# Susceptibility and second correlation moment from the high-temperature series

**Lecturer:** Put a spin $s_i=\pm1$ on each of the $N$ sites of a periodic Bravais lattice in $d$ dimensions, with energy

$$H=-J\sum_{\langle ij\rangle}s_is_j-h\sum_i s_i ,$$

each nearest-neighbour bond counted once. The lattice has cubic symmetry, which carries its $q$ neighbour vectors $\mathbf b$, of length $\ell$, into one another. It contains $Np_3$ triangles of bonds. There are $Nq/2$ bonds and three in each triangle, so each bond lies in $g=6p_3/q$ triangles.

Write $K=J/k_BT$, $v=\tanh K$, $m=\langle s_i\rangle$ and $\chi=\partial m/\partial h$. We expand about infinite temperature through third order and let $N\to\infty$ term by term. In Problems 1 to 5 we take $h=0$, so that spin reversal gives $m=0$.

## Problem 1. Correlations as sums over graphs

**Lecturer:** Express $\chi$ through $G(\mathbf r)=\langle s_0s_{\mathbf r}\rangle$, and express $G$ through powers of $v$.

**Solution**

**Lecturer:** Differentiating the Boltzmann average $m$ with respect to $h$ gives

$$k_BT\chi=\sum_{\mathbf r}\left(\langle s_0s_{\mathbf r}\rangle-m^2\right),\tag{1}$$

which at $m=0$ is the sum of $G$, including $G(0)=1$. Since $s_is_j=\pm1$,

$$e^{Ks_is_j}=\cosh K\,(1+v\,s_is_j).$$

Multiply this out over all bonds. Each term selects a set of bonds, a graph $\Gamma$, and carries $v^{|\Gamma|}$, where $|\Gamma|$ is the number of bonds. Call a site odd if an odd number of selected bonds meet there. Summing over a spin gives zero for an odd power and 2 for an even power. The factors of 2 and $\cosh K$ cancel in the average, so for $\mathbf r\ne0$

$$G(\mathbf r)=\frac{\sum_{\Gamma:\ \text{odd sites }0,\mathbf r}v^{|\Gamma|}}{\sum_{\Gamma:\ \text{no odd site}}v^{|\Gamma|}}.\tag{2}$$

**Student:** The Boltzmann factor contains $K$. Why not expand in that?

**Lecturer:** The exponential series lets one bond appear repeatedly, whereas in (2) each bond appears at most once. Since $v=K-K^3/3+\dots$, the series through $v^3$ also fixes the series through $K^3$.

## Problem 2. Reduction to self-avoiding walks

**Lecturer:** Let $P_n(\mathbf r)$ count the $n$-step walks from 0 to $\mathbf r$ that visit no site twice. Show that

$$G(\mathbf r)=\delta_{\mathbf r,0}+P_1(\mathbf r)\,v+P_2(\mathbf r)\,v^2+P_3(\mathbf r)\,v^3+O(v^4).\tag{3}$$

**Solution**

**Lecturer:** Each bond has two ends, so each connected piece of a graph has an even number of odd sites. In the numerator of (2), the sites 0 and $\mathbf r$ therefore lie in the same piece, and a self-avoiding path joins them. Remove that path. The remainder has no odd site, so it is empty or contains a closed loop of at least three bonds. A path plus a loop needs at least four bonds. Through third order the numerator thus consists of the paths alone.

**Student:** But the denominator is $1+Np_3v^3+\dots$, and $N$ goes to infinity. You cannot replace that by 1.

**Lecturer:** It multiplies a numerator that starts at order $v$, so it first acts at order $v^4$. There it contributes $-Np_3v^4$ when $\mathbf r$ is a neighbour of 0. At the same order the numerator contains the bond from 0 to $\mathbf r$ together with any triangle that does not use that bond, which gives $(Np_3-g)v^4$. The sum is $-gv^4$. The size $N$ has cancelled, and (3) stands.

## Problem 3. The susceptibility

**Lecturer:** Find $P_1$, $P_2$ and $P_3$ from the numbers $W_n(\mathbf r)$ of unrestricted $n$-step walks, and sum them to obtain $\chi$.

**Solution**

**Lecturer:** A single step is self-avoiding. A two-step walk fails if the second step reverses the first, and these $q$ walks end at the origin.

A three-step walk fails if it contains a reversal or closes a triangle. A walk with a reversal ends on a neighbour $\mathbf b$ of the origin. For given $\mathbf b$ there are $q$ walks $(\mathbf b',-\mathbf b',\mathbf b)$ and $q$ walks $(\mathbf b,\mathbf b',-\mathbf b')$. The walk $(\mathbf b,-\mathbf b,\mathbf b)$ belongs to both sets, which leaves $2q-1$. Hence

$$P_1=W_1,\qquad P_2=W_2-q\,\delta_{\mathbf r,0},\qquad P_3=W_3-(2q-1)W_1-6p_3\,\delta_{\mathbf r,0}.\tag{4}$$

**Student:** A triangle can be walked in two directions. Why $6p_3$ and not $2p_3$?

**Lecturer:** Because $p_3$ is the total number of triangles divided by $N$. Each triangle has three corners, so $3p_3$ triangles pass through the origin, each with two directions.

Now use $\sum_{\mathbf r}W_n=q^n$ and $q^3-(2q-1)q=q(q-1)^2$. Equations (1), (3) and (4) give

$$k_BT\chi=1+qv+q(q-1)v^2+\left[q(q-1)^2-6p_3\right]v^3+O(v^4).\tag{5}$$

## Problem 4. The second moment

**Lecturer:** Find the series for the dimensionless moment $\mu_2=\sum_{\mathbf r}(r/\ell)^2G(\mathbf r)$.

**Solution**

**Lecturer:** For an unrestricted walk, $r^2=n\ell^2+2\sum_{i<j}\mathbf b_i\cdot\mathbf b_j$. The steps are summed independently and the neighbour vectors add to zero, so the cross terms drop out:

$$\sum_{\mathbf r}(r/\ell)^2\,W_n(\mathbf r)=n\,q^n .$$

In (4) the terms at the origin have $r^2=0$, and the term in $W_1$ removes $(2q-1)q$. Therefore

$$\mu_2=qv+2q^2v^2+q\,(3q^2-2q+1)\,v^3+O(v^4).\tag{6}$$

**Student:** There are $q(q-1)$ self-avoiding walks of two steps. Shouldn't the second coefficient be $2q(q-1)$?

**Lecturer:** That would give them a mean $r^2$ of $2\ell^2$, which is the mean over all $q^2$ walks. Discarding the $q$ reversals lowers the count and leaves the sum of $r^2$ unchanged, so the mean rises to $2\ell^2q/(q-1)$. Closed triangles also have $r=0$, which is why $p_3$ appears in (5) and is absent from (6).

## Problem 5. The second-moment correlation length

**Lecturer:** Define the structure factor $S(\mathbf k)=\sum_{\mathbf r}G(\mathbf r)e^{i\mathbf k\cdot\mathbf r}$, and define $\xi$ by

$$S(\mathbf k)=S(0)\left[1-\xi^2k^2+O(k^4)\right].$$

Express $\xi^2$ through $\mu_2$ and $\chi$.

**Solution**

**Lecturer:** Expand the exponential. Odd powers of $\mathbf k$ vanish because $G(-\mathbf r)=G(\mathbf r)$. Cubic symmetry gives $\sum_{\mathbf r}r_\mu r_\nu G=\delta_{\mu\nu}\,\ell^2\mu_2/d$ for Cartesian components $\mu,\nu$. Thus $S(\mathbf k)=k_BT\chi-k^2\ell^2\mu_2/2d+O(k^4)$, and

$$\xi^2=\frac{\ell^2\mu_2}{2d\,k_BT\chi}=\frac{q\ell^2}{2d}\left[v+qv^2+(q^2-q+1)v^3+O(v^4)\right].\tag{7}$$

The last form follows on dividing (6) by (5).

**Student:** But $\mu_2$ is already a second moment. Why divide by anything?

**Lecturer:** The weights $G$ add up to $k_BT\chi$, so the normalised moment is $\ell^2\mu_2/k_BT\chi$. The factor $1/d$ selects the component along $\mathbf k$, and the factor $1/2$ comes from the exponential series.

## Problem 6. An alloy of unequal composition

**Lecturer:** Model a Cu–Au alloy on a rigid lattice with nearest-neighbour pair energies $V$. Let $s=+1$ mean Cu and $s=-1$ mean Au. Writing the pair energy as a constant, a term in $s+s'$ and a term $-Jss'$ gives

$$J=\tfrac14\left(2V_{\rm CuAu}-V_{\rm CuCu}-V_{\rm AuAu}\right),$$

so $J<0$ favours unlike neighbours. The linear term and the chemical potentials make up $h$. For a gold fraction $c$ we have $m=1-2c$. Define the Warren–Cowley short-range order parameters by

$$\alpha(\mathbf r)=\frac{\langle s_0s_{\mathbf r}\rangle-m^2}{1-m^2}.$$

Since $\tfrac14\langle(1-s_0)(1+s_{\mathbf r})\rangle=c(1-c)(1-\alpha)$, a site at $\mathbf r$ from a gold atom holds copper with probability $(1-c)(1-\alpha)$. Find $\alpha$ through third order.

**Solution**

**Student:** Cu₃Au has $m=1/2$. Odd powers of a spin no longer average to zero, so (2) does not apply.

**Lecturer:** We replace the spin by a variable that does average to zero. Take independent spins with mean $m_0$ and put $u=(s-m_0)/\sqrt{1-m_0^2}$. From $s^2=1$,

$$u^2=1+\gamma u,\qquad \gamma=-\frac{2m_0}{\sqrt{1-m_0^2}},$$

so the averages of $u$, $u^2$ and $u^3$ are 0, 1 and $\gamma$. Now multiply the weight of the independent spins by $B=1+t\,u_iu_j$ for each bond, with $|t|$ small enough that $B>0$.

**Student:** Why should that be the Boltzmann weight?

**Lecturer:** The logarithm of a positive symmetric function of two spins is a constant, plus a term in $s+s'$, plus $Kss'$, where $e^{4K}=B_{++}B_{--}/B_{+-}^2$. The linear terms form a uniform field, which we adjust through $m_0$. The two values of $u$ have product $-1$ and squares $(1\mp m_0)/(1\pm m_0)$, so

$$e^{4K}=1+\frac{4t}{(1-m_0^2)(1-t)^2}.\tag{8}$$

At $m_0=0$ this gives $t=v$.

Expand in graphs again. A site carrying a single factor $u$ makes a term vanish. In $\langle u_0u_{\mathbf r}\rangle$ the graph must therefore touch both 0 and $\mathbf r$ and have no loose end elsewhere. With at most three bonds, that leaves the self-avoiding paths and the triangles containing both sites. Such a triangle carries $u^3$ at two corners and contributes $\gamma^2t^3$.

**Student:** Triangles also contribute to $\langle u_0\rangle$, so $m_0$ is not the true $m$.

**Lecturer:** They give $\langle u_0\rangle=3p_3\gamma t^3+O(t^4)$. The mean, the variance and the normalising denominator all change at order $t^3$. For $\mathbf r\neq0$, $\alpha$ starts at order $t$, so these changes reach it at order $t^4$. We may therefore set $m_0=m$ in $\gamma$ and in (8), and

$$\alpha(\mathbf r)=\delta_{\mathbf r,0}+P_1t+P_2t^2+\left(P_3+g\gamma^2W_1\right)t^3+O(t^4).\tag{9}$$

From here on, $S$ and $\mu_2$ are formed with $\alpha$ in place of $G$. By (1), $S(0)=k_BT\chi/(1-m^2)$, and $\xi^2=\ell^2\mu_2/[2d\,S(0)]$. The series for $S(0)$ and $\mu_2$ are (5) and (6) with $v$ replaced by $t$ and with $6p_3\gamma^2t^3$ added to each.

The Fourier transform of $W_n$ is $\lambda^n$, where $\lambda(\mathbf k)=\sum_{\mathbf b}e^{i\mathbf k\cdot\mathbf b}$. Through third order, (4) and (9) then give

$$S=1+\lambda t+(\lambda^2-q)t^2+\left[\lambda^3-(2q-1-g\gamma^2)\lambda-6p_3\right]t^3.\tag{10}$$

## Problem 7. The fcc lattice

**Lecturer:** For the face-centred cubic lattice with cube edge $a$, find $p_3$, the three series, and the parameters $\alpha_1$ and $\alpha_2$ of the first two neighbour shells.

**Solution**

**Lecturer:** In units of $a/2$ the neighbour vectors are $(\pm1,\pm1,0)$ and their permutations. Hence $q=12$, $\ell^2=a^2/2$ and $q\ell^2/2d=a^2$. The origin and $(1,1,0)$ share the four neighbours $(1,0,\pm1)$ and $(0,1,\pm1)$, so $g=4$ and $p_3=qg/6=8$. Through third order,

$$S(0)=1+12t+132\,t^2+\left(1404+48\,\gamma^2\right)t^3,$$

$$\mu_2=12t+288\,t^2+\left(4908+48\,\gamma^2\right)t^3,$$

$$\xi^2=a^2\left[t+12t^2+\left(133+4\gamma^2\right)t^3\right].$$

At equal composition, $\gamma=0$ and $t=v$, and these are (5), (6) and (7).

**Student:** Those are sums over all sites. They do not tell me who sits next to a gold atom.

**Lecturer:** For that we count walks by their end points. Adding two steps gives $W_2=12,4,4,2,1$ at sites of type 000, 110, 200, 211 and 220. To obtain $W_3$ at a site, sum $W_2$ over its neighbours.

A 110 site has $1,4,2,4,1$ neighbours of those five types, so $W_3=45$ and, by (4), $P_3=22$. A 200 site has four neighbours each of types 110, 211 and 310. Two steps cannot reach 310, so $W_3=P_3=24$. Equation (9) gives

$$\alpha_1=t+4t^2+\left(22+4\gamma^2\right)t^3,\qquad \alpha_2=4t^2+24\,t^3 .$$

## Problem 8. Short-range order in a Cu₃Au-type alloy

**Lecturer:** Take $c=1/4$ and $T$ = 1000 K. For the cube edge use $a$ = 3.75 Å, the compiled value for Cu₃Au in the L1₂ structure (Nepal 2019, temperature not stated). Take an assumed coupling of magnitude $|J|$ = 2 meV, so that the results belong to this model and not to the real alloy. Find the short-range order and the second-moment lengths for both signs of $J$.

**Solution**

**Lecturer:** Here $m=1/2$ and $\gamma^2=4/3$. The root of (8) that vanishes with $K$ is

$$t=\frac{2y}{1+2y+\sqrt{1+4y}},\qquad y=\tfrac14(1-m^2)\left(e^{4K}-1\right).$$

Each quantity below the row for $t$, including $\xi^2$, is its own series cut off after $t^3$.

| Quantity | $J>0$ | $J<0$ |
|---|---|---|
| $t$ | 0.0176 | -0.0172 |
| $\alpha_1$ | 0.0190 | -0.0162 |
| $\alpha_2$ | 0.0014 | 0.0011 |
| $S(0)$ | 1.260 | 0.825 |
| $k_BT\chi$ | 0.945 | 0.619 |
| $\mu_2$ | 0.328 | -0.146 |
| $\xi^2$ in Å² | 0.31 | -0.20 |

For $J>0$ like atoms cluster, and $\xi$ = 0.56 Å. For $J<0$ a gold atom has on average $12(1-c)(1-\alpha_1)$ = 9.15 copper neighbours, against 9 in a random alloy.

In the L1₂ structure gold occupies the cube corners and copper the face centres. All first neighbours of gold are then copper and all second neighbours are gold, so $\alpha_1=-1/3$ and $\alpha_2=1$. The column for $J<0$ has the same two signs.

**Student:** It also has a negative $\xi^2$. That cannot be the square of a length.

**Lecturer:** By its definition, a negative $\xi^2$ says that $S$ has a minimum at $\mathbf k=0$. To obtain a peak width we must expand about a maximum. Differentiating (10) gives

$$\frac{\partial S}{\partial\lambda}=t\left[3\left(\lambda t+\tfrac13\right)^2+\tfrac23-(2q-1-g\gamma^2)\,t^2\right].$$

At our value of $t$ the last term in the bracket is smaller in magnitude than $2/3$. For $t<0$, therefore, $S$ is largest where $\lambda$ is smallest. On the fcc lattice

$$\lambda=4(C_1C_2+C_2C_3+C_3C_1),\qquad C_\mu=\cos(k_\mu a/2).$$

This is linear in each cosine, so its extreme values are found among the choices $C_\mu=\pm1$, which give 12 and $-4$. The value $-4$ is reached at $\mathbf X=(2\pi/a)(1,0,0)$ and its two cubic images. These are the wave vectors of L1₂ order, whose gold occupation is $\tfrac14\left(1+\sum_{\mathbf X}e^{i\mathbf X\cdot\mathbf r}\right)$.

For $\mathbf k=\mathbf X+\boldsymbol\kappa$, expanding the cosines gives $\lambda=-4+a^2\kappa_1^2+O(\kappa^4)$. Thus $S=S(\mathbf X)\left[1-\xi_X^2\kappa_1^2+O(\kappa^4)\right]$, with

$$\xi_X^2=-a^2\left.\frac{\partial\ln S}{\partial\lambda}\right|_{\lambda=-4}=-a^2\left[t-4t^2+(5+4\gamma^2)t^3+O(t^4)\right].$$

For the ordering sign of $J$ the model gives $S(\mathbf X)$ = 1.070, above the value 1 of a random alloy, and a real length $\xi_X$ = 0.51 Å.

**Student:** That is the curvature along one axis. What about the other two?

**Lecturer:** On the line $\mathbf k=(2\pi/a)(1,\eta,0)$ we have $C_1=-1$ and $C_3=1$, so $\lambda=-4$ for every $\eta$. The same holds on $(2\pi/a)(1,0,\eta)$. Equation (10) depends on $\mathbf k$ through $\lambda$ alone, so through third order $S$ is constant along both lines and the two transverse second-moment lengths vanish. To this order the short-range order appears as ridges of equal height that cross at the L1₂ wave vectors, with a curvature across the crossing point set by $\xi_X$.

For $J<0$ the structure factor climbs from a minimum of 0.825 at $\mathbf k=0$ to 1.070 at $\mathbf X$ and then stays level along the ridge, whereas for $J>0$ it peaks at $\mathbf k=0$, with the value 1.260, and the ridge becomes a flat valley. The curves are (10) at $c=1/4$, $T$ = 1000 K and $|J|$ = 2 meV, followed along the cube axis from the origin to $\mathbf X$ and then at right angles along $(2\pi/a)(1,\eta,0)$.

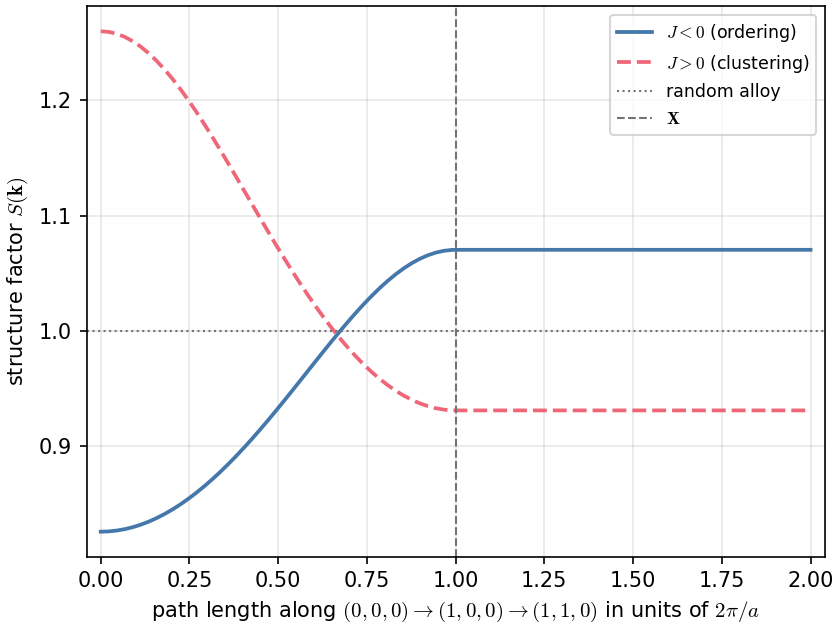

